# Does a spread in grain size shift the stress floor of an Al film after grain-boundary relaxation?

**Question**

I have an Al film with an oxide-free surface on a stiff substrate. It is 500 nm thick and starts with a tensile stress $s_0$ of 200 MPa. I treat it as a one-dimensional shear-lag film with transfer length $p$. If boundary diffusion removes all traction at boundaries spaced $d$ apart, the mean stress left is

$$\bar s = s_0\left[1-\frac{2p}{d}\tanh\frac{d}{2p}\right],$$

and boundary diffusion alone should not take the film below that.

My grains are not all equal, though. Their lengths along the film have a number mean of 1000 nm and a standard deviation of 400 nm. Can I just insert the mean length? Or should I evaluate the formula for each grain and average over the grains? Does the floor go up or down, and by how much?

---

**Answer**

The floor goes up. To second order in the spread, your film gains 10.2 MPa on a floor of 53.3 MPa. Averaging the formula grain by grain gives a different number, and here even the wrong sign. The reason shows up once the derivation is split into a step for one grain and a step for the film.

## One grain: no equal spacing needed

Premises: the substrate is rigid, the film stays bonded to it, and the response is linear elastic. The grains are strips of length $d$ along $x$, with no added strain along $y$ and zero normal stress along $z$. Tension is positive. All grains share the same $s_0$, thickness $h$ and elastic constants.

Let $u(x)$ be the thickness-averaged displacement from the initial state and $s(x)$ the thickness-averaged stress. Then

$$s=s_0+M\,\frac{du}{dx},\qquad h\,\frac{ds}{dx}=\tau_0,$$

where $\tau_0$ is the shear stress at the interface $z=0$.

The shear-lag model takes the shear strain as the $z$-derivative of the displacement along $x$, and the shear stress as falling linearly from $\tau_0$ at the interface to zero at the free surface. With shear modulus $\mu$, the local displacement is $(\tau_0/\mu)(z-z^2/2h)$. Its thickness average is $u=\tau_0h/(3\mu)$, so $\tau_0=3\mu u/h$. Substitution gives

$$p^2\frac{d^2s}{dx^2}=s-s_0,\qquad p=h\sqrt{\frac{M}{3\mu}} .$$

Next, the boundary condition. Leave out surface-energy terms and take the flat, traction-free surface as the reference for the chemical potential. An atom inserted into a boundary under normal traction $\sigma_n$ has its chemical potential lowered by $\sigma_n\Omega$, where $\Omega$ is the atomic volume. The oxide-free surface can supply atoms, so exchange with the boundary stops at $\sigma_n=0$. With $s=0$ at $x=\pm d/2$,

$$s(x)=s_0\left[1-\frac{\cosh(x/p)}{\cosh(d/2p)}\right].$$

Averaging over $x$ gives your formula, for this one grain. Its neighbours do not enter: the substrate is rigid and the traction at both ends is zero.

The same equation shows why this is a floor. If the end tractions are $b_1$ and $b_2$ instead of zero, the grain's mean stress is

$$s_0-\left(s_0-\frac{b_1+b_2}{2}\right)\frac{\tanh X}{X},\qquad X=\frac{d}{2p}.$$

Tensile tractions that remain at the ends therefore raise the mean. As long as boundary diffusion does not make the tractions compressive, it cannot take the grain below the traction-free value.

## The film: here equal spacing enters

The mean stress of the film is an average over its **length**. A grain of length $d_i$ contributes $d_i\bar s(d_i)$ to the integral of the stress, so

$$\bar s_{\rm film}=\frac{\sum_i d_i\,\bar s(d_i)}{\sum_i d_i}
= s_0\left[1-\frac{2p}{D}\left\langle\tanh\frac{d}{2p}\right\rangle\right].$$

Here $\langle\cdot\rangle$ is the average over grains, each counted once, and $D=\langle d\rangle$. Your formula follows with $d=D$ if all the lengths are equal. That is the assumption to drop.

The direction of the change needs no expansion. For positive argument $\tanh$ is strictly concave, so Jensen's inequality gives

$$\left\langle\tanh\frac{d}{2p}\right\rangle\le\tanh\frac{D}{2p},$$

with equality if all grains have the same length. At fixed $D$ and $p$, **any spread in length raises the floor**. The equal-grain value remains a valid lower bound, but a film with unequal grains stops above it.

There is a mechanical reading too. Relaxation lets each grain contract by

$$\frac{2s_0p}{M}\tanh\frac{d}{2p},$$

and the inserted atoms fill the gaps. This contraction levels off at $2s_0p/M$ in long grains, because material far from a boundary is held by the substrate. Lengthening one grain at the expense of an equally long neighbour therefore gains less contraction in the first than it loses in the second.

## The first correction

Write $d=D(1+\varepsilon)$ with $\langle\varepsilon\rangle=0$ and $\langle\varepsilon^2\rangle=v^2$, so that $v$ is the standard deviation divided by the mean. Let $a=D/(2p)$. Since $\tanh''a=-2\tanh a\,\mathrm{sech}^2a$,

$$\langle\tanh a(1+\varepsilon)\rangle=\tanh a-a^2v^2\tanh a\,\mathrm{sech}^2a+\dots$$

The term linear in $\varepsilon$ has dropped out. Dividing by $a$ and subtracting from 1 gives

$$\boxed{\;\frac{\bar s_{\rm film}}{s_0}=1-\frac{\tanh a}{a}+v^2\,a\tanh a\,\mathrm{sech}^2a+\dots\;}$$

The omitted terms begin with the third moment of $\varepsilon$. The variance is the first property of the size distribution that matters beyond its mean.

## Your film

For the elastic constants, I model every grain as (001)-oriented with its cube axes along $x$, $y$ and $z$. Zero stress along $z$ and no added strain along $y$ then give

$$M=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad \mu=C_{44}.$$

The compiled room-temperature values for Al listed by Blaschke are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. They lead to:

- $M$ = 72.6 GPa
- $p$ = 462 nm
- $a$ = 1.08
- $v$ = 0.40

A grain of mean length contracts by 2.02 nm, against a long-grain limit of 2.55 nm. It is already on the bend of the $\tanh$ curve.

To see what the higher terms do, I also evaluated the full average for two assumed size distributions with your mean and standard deviation. One has equal numbers of grains of 600 nm and 1400 nm. For it the average is closed:

$$\langle\tanh\rangle=\frac{\sinh 2a}{\cosh 2a+\cosh 2av}.$$

The other is a gamma distribution. With $r=d/D$ and $k=1/v^2$, its density is

$$f(r)=\frac{k^k r^{k-1}e^{-kr}}{\Gamma(k)},$$

and I integrated $\tanh(ar)f(r)$ numerically.

| Grain lengths | Floor / $s_0$ | Floor (MPa) | Rise (MPa) |
|---|---:|---:|---:|
| all equal | 0.266 | 53.3 | 0 |
| second-order formula | 0.317 | 63.4 | 10.2 |
| two lengths, full average | 0.317 | 63.3 | 10.1 |
| gamma distribution, full average | 0.311 | 62.2 | 8.94 |

The second-order rise is 19.1% of the equal-grain floor. Both full averages give a somewhat smaller rise. The two-length film has no third moment. The gamma film has $\langle\varepsilon^3\rangle=2v^4$, which adds

$$-\frac{2}{3}\,s_0a^2v^4\,\mathrm{sech}^2a\,(3\tanh^2a-1)$$

to the floor, or −1.32 MPa here.

These stresses belong to the strip model with the stated grain orientation and your $s_0$.

## Why not average the formula over the grains?

Counting each grain once gives $1-\langle\tanh X/X\rangle$, with $X=d/(2p)$. This is the expected mean stress of a grain picked at random, divided by $s_0$. It is not the stress of the film, since a short grain then counts as much as a long one. Its second-order correction is

$$v^2\left[a\tanh a\,\mathrm{sech}^2a+\mathrm{sech}^2a-\frac{\tanh a}{a}\right].$$

For your film that is −1.49 MPa: a small drop where the film's floor in fact rises. If you have a list of measured lengths, put them straight into

$$\bar s_{\rm film}=s_0\left[1-\frac{2p\sum_i\tanh(d_i/2p)}{\sum_i d_i}\right].$$

## When does the spread matter most?

At fixed $v$, the second-order rise follows $g(a)=a\tanh a\,\mathrm{sech}^2a$. Setting its derivative to zero gives

$$\frac{\tanh a}{a}+1-3\tanh^2a=0.$$

The left side decreases steadily from 2 towards $-2$, so there is a single maximum. It lies at $a$ = 1.01, that is, at a mean grain length of 2.02 transfer lengths. Your film has $D/p$ = 2.16 and reaches 99.3% of the maximum. At this relative spread, then, micron grains in a film of your thickness sit close to the worst case for the absolute error in stress.

The rise of the floor above its equal-grain value is plotted against the mean grain length in transfer lengths, with $s_0$ = 200 MPa and $v$ = 0.40 held fixed. The second-order formula and both full averages show a hump, and your film lies near its top. For much shorter or much longer grains the rise in MPa becomes small.

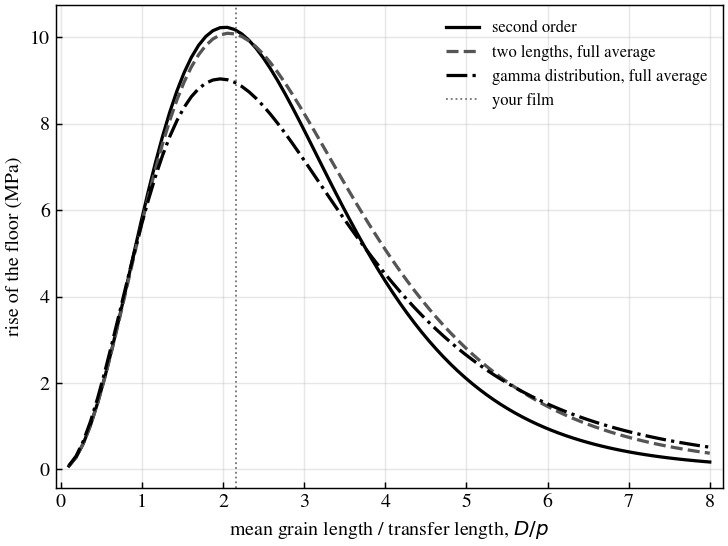

The relative error behaves differently. For $a\to0$ the equal-grain floor tends to $s_0a^2/3$ and the correction to $s_0a^2v^2$, so their ratio tends to $3v^2$. Refining the grains at fixed $v$ lowers the floor itself, but the spread still multiplies it by $1+3v^2$ to this order.